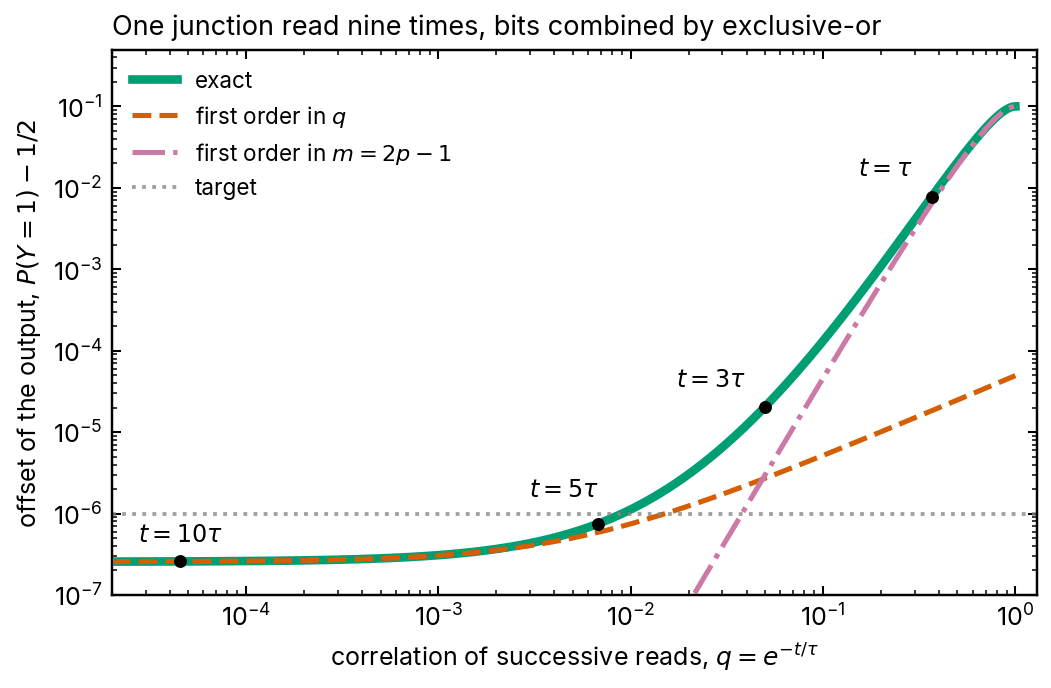

A small magnetic junction flips at random between two states, read as 0 and 1. How long it remembers its state is a matter for a clock: the correlation between two reads a time $t$ apart decays as $q=e^{-t/\tau}$. How fair a random bit it yields is a matter of counting. Nine successive reads are combined into one output $Y$, which is 1 when the number of ones is odd, and the offset is the distance of $P(Y=1)$ from one half. The teal curve, exact for a two-state junction that reads 1 with probability $p=0.6$, ties the two quantities together.

The link comes from repetition. Two independent reads multiply the offset by $(2p-1)^2=0.04$; a read that merely repeats its predecessor forms a pair that contributes a factor of 1. Memory therefore undoes the averaging.

Since the curve rises steadily, it can be read backwards, from a count to a time. Suppose the counted offset is $10^{-3}$. The teal curve has this height near $q=0.2$, so the reads were spaced by $t=\tau\ln(1/0.2)\approx1.6\,\tau$. Counting has measured the relaxation time in units of the read interval.

Now follow the curve down to the dotted target and read $q$ there. Its logarithm gives the spacing required, and dividing by 1.6 shows that the interval must be made almost three times as long. An error of 10% in reading $q$ shifts $t$ by only about $0.1\,\tau$.

This detour saves a great deal of counting. The statistical error of a frequency near one half, found from $N$ independent outputs, is $1/(2\sqrt N)$. To determine an offset of $10^{-3}$ to within 10% takes $2.5\times10^7$ outputs; at $10^{-6}$ it takes a million times more. As long as $p$ stays fixed and the memory decays with a single $\tau$, a bias too small to count conveniently can be inferred from one that is easily counted.